# Thermal noise of a passive multiport: limits for a Wilkinson divider

## Statement

A passive linear multiport at uniform temperature $T$, with scattering matrix $S$ for equal real reference resistances $Z_0$, emits noise waves with correlation matrix

$$C_S=w\,(I-SS^\dagger),\qquad w=\frac{hf}{e^{x}-1},\qquad x=\frac{hf}{kT}.$$

If $I+S$ is invertible, the short-circuit noise currents have

$$C_Y=2w\,(Y+Y^\dagger).$$

For $x\to0$, $w\to kT$, which gives $C_S=kT(I-SS^\dagger)$ (Bosma) and $C_Y=2kT(Y+Y^\dagger)$.

Conventions: spectra are one-sided, amplitudes are rms, time dependence is $e^{j\omega t}$, and $|b|^2$ is power. The spectra count exchangeable thermal power, without zero-point terms.

**Divider model.** Port 1 feeds ports 2 and 3 through two lines of characteristic resistance $\sqrt2Z_0$, a quarter wave long at $f_0$. A resistor $2Z_0$ joins ports 2 and 3. Each line has amplitude attenuation $e^{-a}$, and $\delta=f/f_0-1$ with $|\delta|<1$.

At $\delta=0$, with $s=\sinh a$, $t=\tanh a$ and $D=3s+2\sqrt2\cosh a$,

$$C_S=w\begin{pmatrix}\varepsilon_e&j\kappa&j\kappa\\-j\kappa&\frac{\varepsilon_e+\varepsilon_o}2&\frac{\varepsilon_e-\varepsilon_o}2\\-j\kappa&\frac{\varepsilon_e-\varepsilon_o}2&\frac{\varepsilon_e+\varepsilon_o}2\end{pmatrix},$$

$$\varepsilon_e=1-\frac{8+s^2}{D^2},\quad \varepsilon_o=1-\frac{t^2}{(2\sqrt2+t)^2},\quad \kappa=\frac{4s}{D^2}.$$

The waves $(b_2\pm b_3)/\sqrt2$ therefore carry noise $w\varepsilon_e$ and $w\varepsilon_o$. The output correlation coefficient is $\rho=(\varepsilon_e-\varepsilon_o)/(\varepsilon_e+\varepsilon_o)$.

Loss per line is varied at fixed $\delta=0$ in the plot of $\varepsilon_e$, $\varepsilon_o$ and $\rho$. As it grows, $\varepsilon_e$ rises from zero and overtakes the slowly falling $\varepsilon_o$. The correlation coefficient therefore climbs from $-1$ through $-1/2$ at 1.69 dB and crosses zero at 14.5 dB.

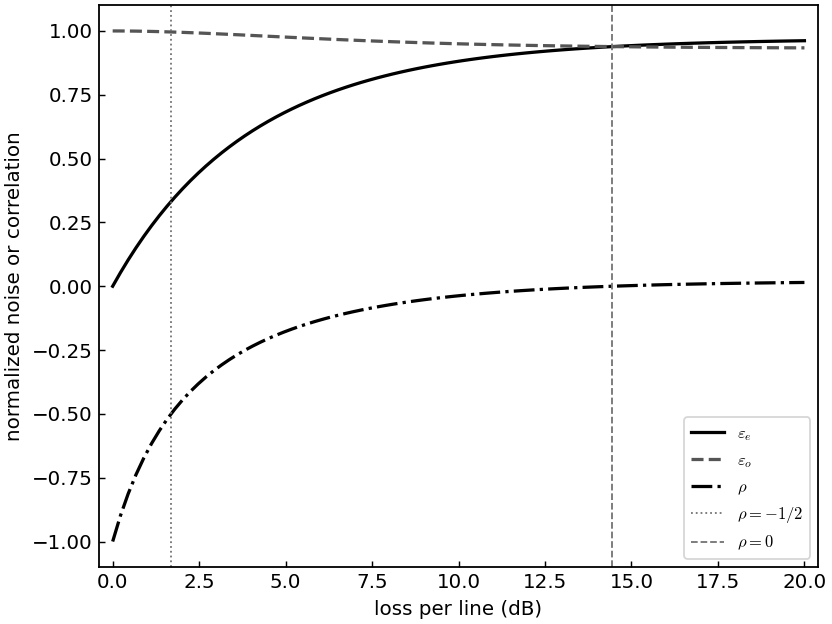

## Scaling and regimes

$C_S$ has the dimension of energy. With the resistance ratios fixed, $C_S/kT$ depends on $x,a,\delta$ alone, and so does $Z_0C_Y/kT$. Changing $Z_0$ at fixed ratios thus leaves $C_S$ unchanged and scales $C_Y$ as $1/Z_0$.

Let $g=3-2\sqrt2$, $p=1/(1+2\sqrt2)$ and $q=e^{-2a}$. The loss rows take $\delta=0$; the detuning rows take $a=0$.

| Regime | Leading behaviour |
|---|---|
| $x\to0$ | $w=kT(1-x/2+\dots)$ |
| $x\to\infty$ | $w=hf\,e^{-x}(1+e^{-x}+\dots)$ |
| $a\to0$ | $\varepsilon_e=3a/\sqrt2+\dots$, $\kappa=a/2+\dots$, $\rho=-1+3\sqrt2\,a+\dots$ |
| $a\to\infty$ | $\varepsilon_e=1-g^2-g^2(30+2g^2)q+\dots$, $\varepsilon_o=1-p^2+8\sqrt2\,p^3q+\dots$, $\kappa=8g^2e^{-a}+\dots$ |
| $\delta\to0$ | $\varepsilon_o=1-\pi^2\delta^2/32+\dots$, $\varepsilon_e=0$ |
| $u=1-\lvert\delta\rvert\to0$ | $\varepsilon_o=2\pi^2u^2+\dots$, $\varepsilon_e=0$ |

Crossovers, defined by the stated conditions:

- **Quantum:** $w=kT/2$ at $x=$ 1.26.
- **Loss:** $\rho=-1/2$ at $a=$ 0.194, or 1.69 dB per line. The correlation vanishes at 14.5 dB per line.
- **Detuning:** $\varepsilon_o=1/2$ at $|\delta|=(2/\pi)\arctan(2\sqrt2)=$ 0.784.

## Numbers for the on-chip divider

Take $f=f_0=$ 28 GHz, $T=$ 300 K, $Z_0=$ 50 Ω and an assumed loss of 0.5 dB per line. The results below belong to this model.

| Quantity | Value |
|---|---|
| $x$ | 0.00448 |
| $w$ | 4.13 × 10⁻²¹ J |
| $a$ | 0.0576 |
| $\varepsilon_e$ | 0.114 |
| $\varepsilon_o$ | 1.00 |
| $\rho$, full formula | −0.795 |
| $\rho$, first order in $a$ | −0.756 |
| $(C_S)_{22}$ | 2.30 × 10⁻²¹ W/Hz |
| $(C_Y)_{22}$ | 1.79 × 10⁻²² A²/Hz |

Both $x$ and $a$ lie below their crossovers. At this frequency the quantum crossover is at 1.07 K. For lossless lines at 24 GHz, $1-\varepsilon_o=$ 0.00647; the leading term gives 0.00629.

## Proof

**Noise waves.** Connect matched loads at temperature $T$. Their incident waves have correlation $wI$, by Planck's law for one mode per port. Since $b=Sa_{\rm in}+c$, with $c$ independent of $a_{\rm in}$, the outgoing correlation is $B=wSS^\dagger+C_S$.

Insert a matched, lossless, reciprocal network that transforms outgoing waves by a unitary $U$. The incident correlation remains $wI$. Equilibrium requires zero net power to each load in each frequency band, so $(UBU^\dagger)_{ii}=w$ for every $U$. Hence $B=wI$, which proves the formula for $C_S$.

**Noise currents.** Let currents enter the ports, with $i=Yv+i_n$. At $v=0$, $a_{\rm in}=-b=\sqrt{Z_0}\,i_n/2$, so

$$i_n=-\frac{2}{\sqrt{Z_0}}(I+S)^{-1}c.$$

From $Z_0Y=(I+S)^{-1}(I-S)$,

$$Y+Y^\dagger=\frac2{Z_0}(I+S)^{-1}(I-SS^\dagger)(I+S^\dagger)^{-1}.$$

Comparing this with $\langle i_ni_n^\dagger\rangle$ gives $C_Y=2w(Y+Y^\dagger)$.

**Even mode.** No current crosses the resistor. Each half is a line between $2Z_0$ and $Z_0$, with normalized chain matrix

$$j\begin{pmatrix}s&\sqrt2\cosh a\\ \cosh a/\sqrt2&s\end{pmatrix}.$$

Its reflections are $-s/D$ at port 1 and $s/D$ at the output; its transmission is $-2\sqrt2j/D$. Inserting these in $I-SS^\dagger$ gives $\varepsilon_e$ and, after division of the off-diagonal element by $\sqrt2$, $\kappa$.

**Odd mode.** Port 1 is a voltage node, and half the resistor loads each output. The normalized admittance is $y=1+t/\sqrt2$, so the reflection is $(1-y)/(1+y)=-t/(2\sqrt2+t)$. This gives $\varepsilon_o$.

**Expansions.** For small $a$, $D=2\sqrt2+3a+\dots$ gives the linear terms. For large $a$, substitute

$$D=\frac{e^a}{2g}(1-g^2q),\qquad t=\frac{1-q}{1+q}$$

and expand in $q$. For $a=0$, the even mode is lossless and $y=1+j\tan(\pi\delta/2)/\sqrt2$, whence

$$\varepsilon_o=\frac{4\,\mathrm{Re}\,y}{|1+y|^2}=\frac8{8+\tan^2(\pi\delta/2)}.$$

Its expansions at $\delta=0$ and $|\delta|=1$ give the detuning rows. Expanding $1/(e^x-1)$ in $x$ or in $e^{-x}$ gives the quantum rows.